**Nayeli:** Follow slice L, the red arrow. It points down before the field is applied and up afterwards. Count the up arrows in each panel: the up region has grown. A domain wall has swept across L.

**Tomasz:** I don't think L was switched by a passing wall. I think it was lifted, together with every other slice.

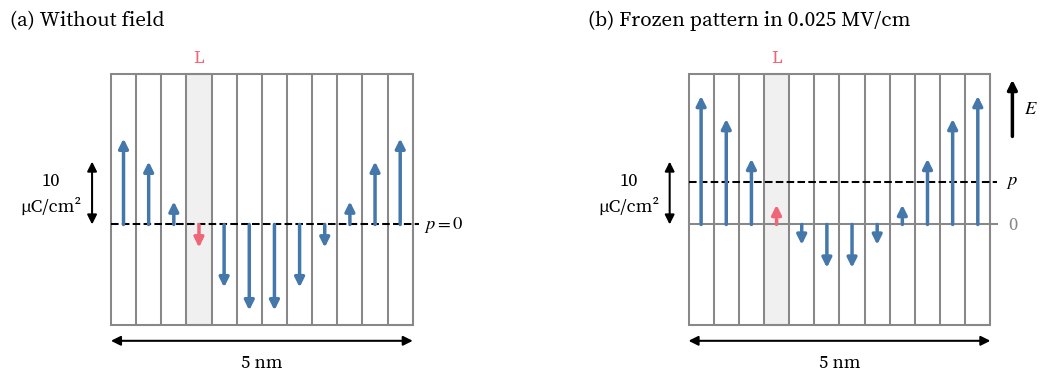

**Tomasz:** Look at the outermost arrows, far from any reversal. A wall moving past L would leave them almost unchanged. They have grown, and by exactly the height of the dashed line, the mean polarization $p$, above zero. Now measure L from that dashed line. Its tip hangs equally far below it in both panels.

**Nayeli:** So L keeps its place in the pattern, and the whole pattern rises. Then L must pass through zero on the way.

**Tomasz:** Yes, when $p$ equals the length of the red arrow in (a). Beyond that, L points up but stays below average.

**Nayeli:** What resists the lift? L is barely polarized, so I'd expect it to be soft.

**Tomasz:** It's worse than soft. This is a Landau model with round, relaxor-like values at 200 K, not a particular compound. A slice's own stiffness is proportional to $P^2-33$, with its polarization $P$ in µC/cm². Compare L with the scale bar.

**Nayeli:** About 4 down at the start and 3 up at the end. The squares are 16 and 9, so its stiffness is negative throughout. Alone, L would run away.

**Tomasz:** But it isn't alone. The model assumes a frozen pattern: all slices must shift by the same amount, so their stiffnesses average. If the pattern could relax, they would shift unequally; for this cosine in a weaker field, 0.01 MV/cm, the mean would end up 11% higher.

**Nayeli:** Then let me average for the frozen case. Panel (a) has three arrow lengths, four slices of each. I read 4, 10 and 14:

$$\frac{16+100+196}{3}=104,\qquad 104-33=71.$$

That's positive. The long arrows hold L back, and the down arrows do it as well as the up arrows, because only the square counts.

**Tomasz:** Now erase the pattern and set every slice to zero.

**Nayeli:** The average becomes $-33$. The material would polarize without any field. So the arrows in (a), which add up to nothing, are what keep the mean at zero until a field lifts it.